Worked problem: false lattice parameter and false stress from a bowed wafer carrying a molybdenum film

PROBLEM

A wafer of diameter D = 300 mm carries a thin polycrystalline molybdenum film on its upper, concave side. The wafer has the shape of a shallow spherical cap with radius of curvature ρ = 180 m. It is mounted in a symmetric Bragg-Brentano diffractometer so that the plane through its rim contains the goniometer axis. The middle of the wafer, where the beam strikes, therefore lies a distance s below the axis.

Source and detector move on a circle of radius R = 240 mm about the goniometer axis. Both stand at the same elevation ψ above the rim plane, and the instrument reports 2ψ as the scattering angle. The radiation is monochromatic with wavelength λ = 0.154 nm.

The model film is specified as follows.

• It is body-centred cubic with an assumed lattice parameter a = 0.315 nm.
• It has an assumed (001) fibre texture: each grain has a cube axis along the local surface normal, and the grains are rotated at random about that normal.
• It is assumed to be free of stress. The bow was present before deposition.
• Its elastic constants are the compiled room-temperature values for bulk molybdenum, C11 = 463.7 GPa and C12 = 157.8 GPa (listed by D. N. Blaschke).

The film thickness is left out of the geometry, and refraction is left out of Bragg's law. The illuminated strip is taken as short enough for the ray that meets the middle of the wafer to represent the whole beam.

Find:

(a) the displacement s;
(b) the shift of each accessible h00 line;
(c) the resulting relative error of the lattice parameter;
(d) the stress that an analyst would wrongly assign to the film;
(e) the displacement that keeps this false stress below 20 MPa;
(f) the lattice parameter and the displacement recovered from the two line readings together.

Conventions: s is positive when the surface lies below the axis. Angles in formulas are in radians. The angle θ is the true Bragg angle, half the scattering angle. A shift is the reading minus the true value. Tensile stress is positive.

SOLUTION

(a) Displacement of the wafer centre

The centre of curvature, the middle of the wafer and a point on the rim are related by Pythagoras' theorem:

ρ² = (ρ − s)² + (D/2)², so 2ρs − s² = D²/4.

For s much smaller than ρ the term s² is dropped, which gives

s = D²/(8ρ) = (300 mm)² / (8 × 180 m) = 62.5 µm.

The ratio that governs everything below is

s/R = 62.5 µm / 240 mm = 2.60 × 10⁻⁴.

(b) Line shift

Place the origin on the goniometer axis, with x horizontal in the diffraction plane and z upward. The source is at (−R cos ψ, R sin ψ), the detector is at (R cos ψ, R sin ψ), and the middle of the wafer is at (0, −s). Seen from the middle of the wafer, source and detector stand at equal elevations, and diffraction occurs when this elevation equals θ:

tan θ = (R sin ψ + s)/(R cos ψ).

Multiplication by R cos ψ cos θ gives

R cos ψ sin θ = R sin ψ cos θ + s cos θ,

and the addition theorem for the sine turns this into

sin(θ − ψ) = (s/R) cos θ.

This relation holds for any s within the stated geometry. For s much smaller than R the sine is replaced by its argument, so ψ − θ = −(s/R) cos θ. The instrument reports twice ψ, and the shift of the line is

δ(2θ) = 2ψ − 2θ = −2 s cos θ / R.

A surface below the axis thus moves lines to smaller reported angles.

The accessible lines follow from the structure factor and from Bragg's law. The body-centred cell has identical atoms at (0, 0, 0) and (1/2, 1/2, 1/2), so the amplitude of an h00 reflection is proportional to 1 + (−1)^h and vanishes for odd h. Bragg's law for the h00 planes, with spacing a/h, reads

sin θ = hλ/(2a).

The sine stays below one for h < 2a/λ = 4.09. The remaining even orders are h = 2 and h = 4, with the true angles

200: sin θ = 0.154 nm / 0.315 nm = 0.4889, θ = 29.268°;
400: sin θ = 2 × 0.154 nm / 0.315 nm = 0.9778, θ = 77.899°.

The shifts are

200: δ(2θ) = −2 × 2.60 × 10⁻⁴ × 0.8723 = −4.54 × 10⁻⁴ rad = −0.0260°;
400: δ(2θ) = −2 × 2.60 × 10⁻⁴ × 0.2096 = −1.09 × 10⁻⁴ rad = −0.00626°.

The unreduced relation sin(θ − ψ) = (s/R) cos θ gives the instrument readings that are used in part (f):

200: 2ψ = 58.5091°, against a true 2θ = 58.5352°;
400: 2ψ = 155.7908°, against a true 2θ = 155.7970°.

(c) Error of the lattice parameter

An analyst who takes the reading at face value puts ψ in place of θ in Bragg's law and obtains an apparent lattice parameter

a_app = hλ/(2 sin ψ), so a_app/a = sin θ / sin ψ.

To first order in ψ − θ, with δa = a_app − a,

δa/a = −cot θ · (ψ − θ).

Inserting ψ − θ = −(s/R) cos θ gives the result

δa/a = (s/R) f(θ), with f(θ) = cos²θ / sin θ.

One cosine comes from the line shift and the other from the cotangent in the differentiated Bragg law. The function can also be written f = 1/sin θ − sin θ. Both terms fall as sin θ grows, so the error decreases steadily with Bragg angle and vanishes as θ approaches 90°.

For the two lines:

200: f = 1.557, δa/a = 2.60 × 10⁻⁴ × 1.557 = 4.05 × 10⁻⁴, δa = 0.128 pm;
400: f = 0.04495, δa/a = 2.60 × 10⁻⁴ × 0.04495 = 1.17 × 10⁻⁵, δa = 0.00369 pm.

The ratio of the two errors is f(200)/f(400) = 34.6. It contains neither s nor R, because both lines see the same displacement.

At the same displacement, the 200 line carries a much larger error of the lattice parameter than the 400 line. The plot shows δa/a = (s/R) f(θ) against the true Bragg angle for s = 62.5 µm and R = 240 mm, with the two lines marked. The error falls steadily with angle and is already close to zero at the 400 line.

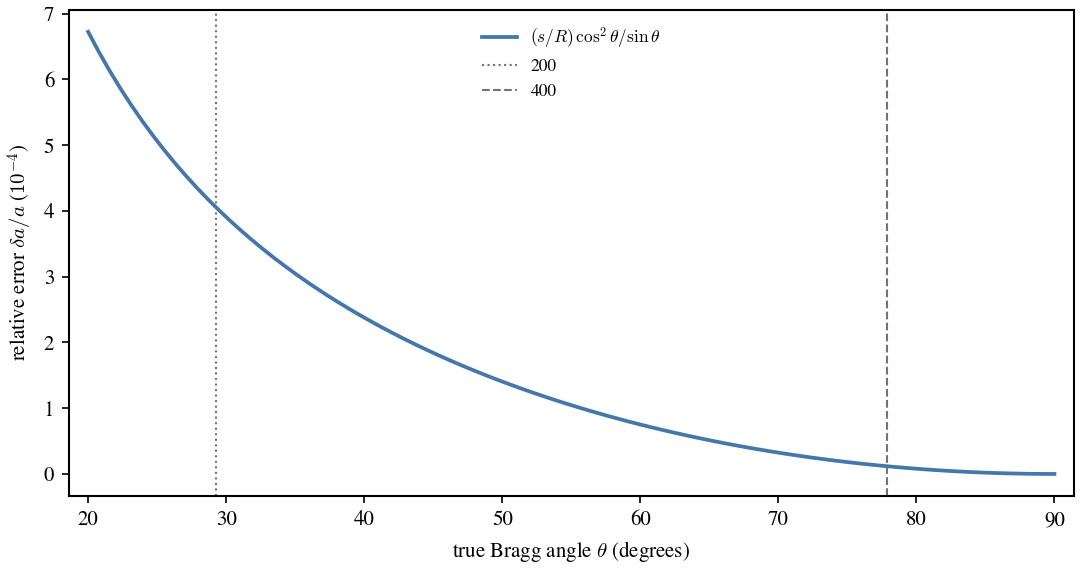

(d) False stress

The planes that diffract in this geometry lie parallel to the surface, so a_app is a lattice parameter along the film normal. An analyst who knows the unstrained value a reads δa/a as a normal strain ε⊥. With equal strains ε∥ along both in-plane directions and a free surface, Hooke's law for a cubic crystal with a cube axis along the normal gives

normal stress: 0 = C11 ε⊥ + 2 C12 ε∥;
in-plane stress: σ = (C11 + C12) ε∥ + C12 ε⊥.

An equal biaxial strain is unchanged by rotation about the normal, so these equations hold for every grain of the fibre texture. The first equation gives ε∥ = −C11 ε⊥/(2 C12). Substitution into the second gives

σ = −B ε⊥, with B = (C11 − C12)(C11 + 2 C12)/(2 C12).

With the compiled constants,

B = (305.9 GPa × 779.3 GPa) / (315.6 GPa) = 755 GPa.

The false stresses are therefore

200: σ = −755 GPa × 4.05 × 10⁻⁴ = −306 MPa;
400: σ = −755 GPa × 1.17 × 10⁻⁵ = −8.84 MPa.

The minus sign means compression. The model film carries no stress, so the whole of each value is an artefact of the mounting height. For a wafer whose middle stands above the axis, s changes sign, and the same film would appear to be in tension.

(e) Height tolerance

The magnitude of the false stress is B (s/R) f(θ). Requiring it to stay below σ_tol = 20 MPa gives

s < R σ_tol / (B f(θ)).

For the two lines this is

200: s < 240 mm × 20 MPa / (755 GPa × 1.557) = 4.08 µm;
400: s < 240 mm × 20 MPa / (755 GPa × 0.04495) = 141 µm.

The displacement of 62.5 µm found in part (a) violates the first limit and satisfies the second. On this wafer the 400 line meets the stress tolerance without a height correction, and the 200 line does not.

(f) Removing the displacement with two orders

Both lines come from planes parallel to the surface and therefore share the same a and the same s. The result of part (c) gives two equations,

a_200 = a [1 + (s/R) f_200],
a_400 = a [1 + (s/R) f_400],

where a_200 and a_400 are the apparent lattice parameters. The true angles are unknown to the analyst, so f is evaluated at the reported angle ψ. This replacement changes f by a term of order s/R and changes the equations at order (s/R)², which the first-order treatment already drops.

Multiplying the second equation by f_200, the first by f_400, and subtracting eliminates s:

a = (a_400 f_200 − a_200 f_400)/(f_200 − f_400).

An equivalent form shows the correction to the high-angle value:

a = a_400 + k (a_400 − a_200), with k = f_400/(f_200 − f_400).

The readings of part (b) give

a_200 = λ/sin ψ = 0.3151277 nm, f_200 = 1.558;
a_400 = 2λ/sin ψ = 0.3150037 nm, f_400 = 0.04497;
k = 0.0297.

The corrected lattice parameter is

a = 0.3150037 nm + 0.0297 × (−1.24 × 10⁻⁴ nm) = 0.3150000 nm,

which reproduces the assumed value of 0.315 nm. Subtracting the two equations instead gives the displacement:

s = R (a_200 − a_400) / [a (f_200 − f_400)]
= 240 mm × 1.24 × 10⁻⁴ nm / (0.3150 nm × 1.513) = 62.5 µm,

in agreement with the bow calculated in part (a).

RESULT

For a surface a small distance s below the axis of a Bragg-Brentano goniometer of radius R,

δ(2θ) = −2 s cos θ / R and δa/a = s cos²θ / (R sin θ).

For the model molybdenum film, a wafer centre 62.5 µm too low raises the apparent lattice parameter by a fraction 4.05 × 10⁻⁴ at the 200 line and 1.17 × 10⁻⁵ at the 400 line. Read as strain, these errors correspond to false stresses of −306 MPa and −8.84 MPa.